\section*{Minimum high-frequency capacitance of an MOS capacitor}

\subsection*{Premises}

A uniformly doped n-type silicon substrate carries an oxide of thickness $d$ and a metal gate. The donors, of density $N$, are fully ionised. In the neutral bulk the electron density is $N$ and the hole density is $n_i^2/N$, with $N>n_i$. Holes obey Boltzmann statistics.

Let $x$ run from the oxide interface into the silicon. The band bending $\psi>0$ is the bulk potential minus the surface potential. Capacitances and charges are per unit area, $\varepsilon_s$ and $\varepsilon_{ox}$ are absolute permittivities, $C_{ox}=\varepsilon_{ox}/d$, and $q$ is the elementary charge. Define
\begin{equation}
\phi_B=\frac{kT}{q}\ln\frac{N}{n_i}.
\end{equation}

In the depletion approximation the charge density is $qN$ for $0<x<W$ and zero beyond. The hole charge is placed in a sheet at $x=0$. The dc bias changes slowly enough for the holes to stay in equilibrium with the bulk; the ac signal is too fast for the sheet charge to change. The oxide and its interface hold no other charge. By convention, strong inversion starts when the surface hole density $p_s$ equals $N$, and from there on $W$ stays at its value $W_{max}$.

The model system has $N=10^{14}\,\mathrm{cm}^{-3}$, $d=200$ nm and $T=300$ K. The relative permittivity of silicon is 11.7 (300 K, compiled value, Ioffe Institute). Assumed parameters are $n_i=10^{10}\,\mathrm{cm}^{-3}$ and a relative oxide permittivity of 3.9. All results below belong to this model.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is its answer.} It stops the widening at
\begin{equation}
\psi=\phi_B \qquad\mbox{(wrong)}
\label{slip}
\end{equation}
and puts this into $\psi=qNW^2/(2\varepsilon_s)$:
\begin{equation}
W_\times=\sqrt{\frac{2\varepsilon_s\phi_B}{qN}},\qquad
C_\times=\left(\frac{1}{C_{ox}}+\frac{W_\times}{\varepsilon_s}\right)^{-1}
\qquad\mbox{(wrong)}.
\end{equation}
The wrong answer is $C_\times=$ 4.40 nF/cm$^2$.

\subsection*{The symptom}

\textbf{Pause.} How many holes does this band bending bring to the surface? Predict $p_s$ before reading on.

Boltzmann statistics give
\begin{equation}
p_s=\frac{n_i^2}{N}\exp\frac{q\psi}{kT}.
\label{ps}
\end{equation}
At $\psi=\phi_B$ the exponential is $N/n_i$, so $p_s=n_i$. The surface is intrinsic, whereas strong inversion requires $p_s=N$. Here $p_s/N=1.00 \times 10^{-4}$, so the attempt has stopped the widening too early.

\subsection*{The faulty line}

The fault is equation~(\ref{slip}). The two formulas after it inherit the wrong band bending.

\subsection*{The mended derivation}

\textbf{Pause.} By what factor must $\psi$ grow to give $p_s=N$?

Setting $p_s=N$ in equation~(\ref{ps}) gives $\exp(q\psi/kT)=(N/n_i)^2$, hence
\begin{equation}
\psi=2\phi_B.
\label{bend}
\end{equation}

Next comes the width. Poisson's equation, with zero field at $x=W$, gives a potential gradient $qN(W-x)/\varepsilon_s$. Integrating it from $0$ to $W$ yields
\begin{equation}
\psi=\frac{qNW^2}{2\varepsilon_s}.
\label{poisson}
\end{equation}
The hole sheet at $x=0$ leaves this relation unchanged. Equations~(\ref{bend}) and~(\ref{poisson}) together give
\begin{equation}
W_{max}=\sqrt{\frac{4\varepsilon_s\phi_B}{qN}}.
\label{wmax}
\end{equation}

\textbf{Pause.} The sheet charge $Q_p$ is frozen during the ac cycle. Where does the silicon answer a change of gate charge?

It answers at the depletion edge. Let $V$ be the magnitude of the gate bias measured from flat band, and $Q=qNW+Q_p$ the magnitude of the gate charge. Then $V=Q/C_{ox}+\psi$. At fixed $Q_p$, $dQ=qN\,dW$ and $d\psi=qNW\,dW/\varepsilon_s=W\,dQ/\varepsilon_s$, so
\begin{equation}
\frac{1}{C}=\frac{dV}{dQ}=\frac{1}{C_{ox}}+\frac{W}{\varepsilon_s}.
\end{equation}
$C$ falls as $W$ grows, and $W$ ends at $W_{max}$. The minimum is therefore
\begin{equation}
C_{min}=\left(\frac{1}{C_{ox}}+\frac{W_{max}}{\varepsilon_s}\right)^{-1}.
\label{cmin}
\end{equation}

\subsection*{The size of the error}

\textbf{Pause.} Is $C_\times$ too high or too low?

The wrong width is too small by a factor $\sqrt2$, so $C_\times$ is too high. With $\phi_B=$ 0.238 V:

\begin{center}
\begin{tabular}{lcc}
 & wrong & mended\\
Width ($\mu$m) & 1.75 & 2.48\\
Capacitance (nF/cm$^2$) & 4.40 & 3.36\\
Ratio to $C_{ox}$ & 0.255 & 0.195
\end{tabular}
\end{center}

The slip overstates the minimum capacitance by 30.9\%.

The max-min method runs the argument backwards. From the ratio $r=C_{min}/C_{ox}$, equation~(\ref{cmin}) gives $W_{max}=(\varepsilon_s/C_{ox})(1/r-1)$, and equation~(\ref{wmax}) becomes a transcendental equation for $N$:
\begin{equation}
N=\frac{4\varepsilon_s kT}{q^2W_{max}^2}\ln\frac{N}{n_i}.
\label{maxmin}
\end{equation}
With $u=N/n_i$, the derivative of $u/\ln u$ is $(\ln u-1)/(\ln u)^2$, which is positive for $u>e$. Equation~(\ref{maxmin}) thus has at most one root with $N>e\,n_i$, the branch used here.

\textbf{Pause.} What does the slip do to the doping read from the mended ratio $r$?

It turns the 4 in equation~(\ref{maxmin}) into a 2. The root on the same branch is then 0.458 times the true $N$, an error of 54.2\% on the low side.

The doping $N$ is varied in the figure, which shows the mended and the wrong capacitance ratio at fixed $d=200$ nm, $T=300$ K and $n_i=10^{10}\,\mathrm{cm}^{-3}$. The horizontal line at the mended ratio $r=0.195$ meets the mended curve at the true doping, $10^{14}\,\mathrm{cm}^{-3}$, but the wrong curve already at $4.58 \times 10^{13}\,\mathrm{cm}^{-3}$.

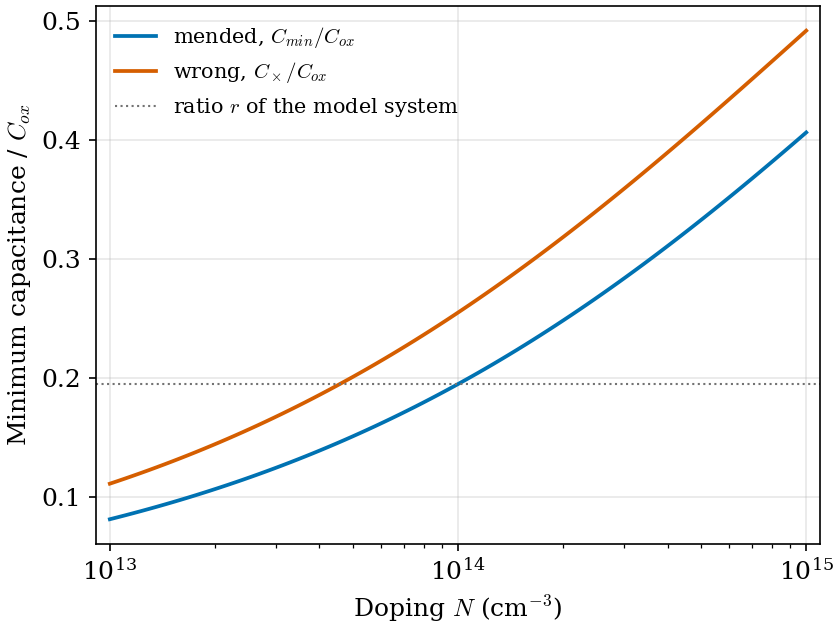

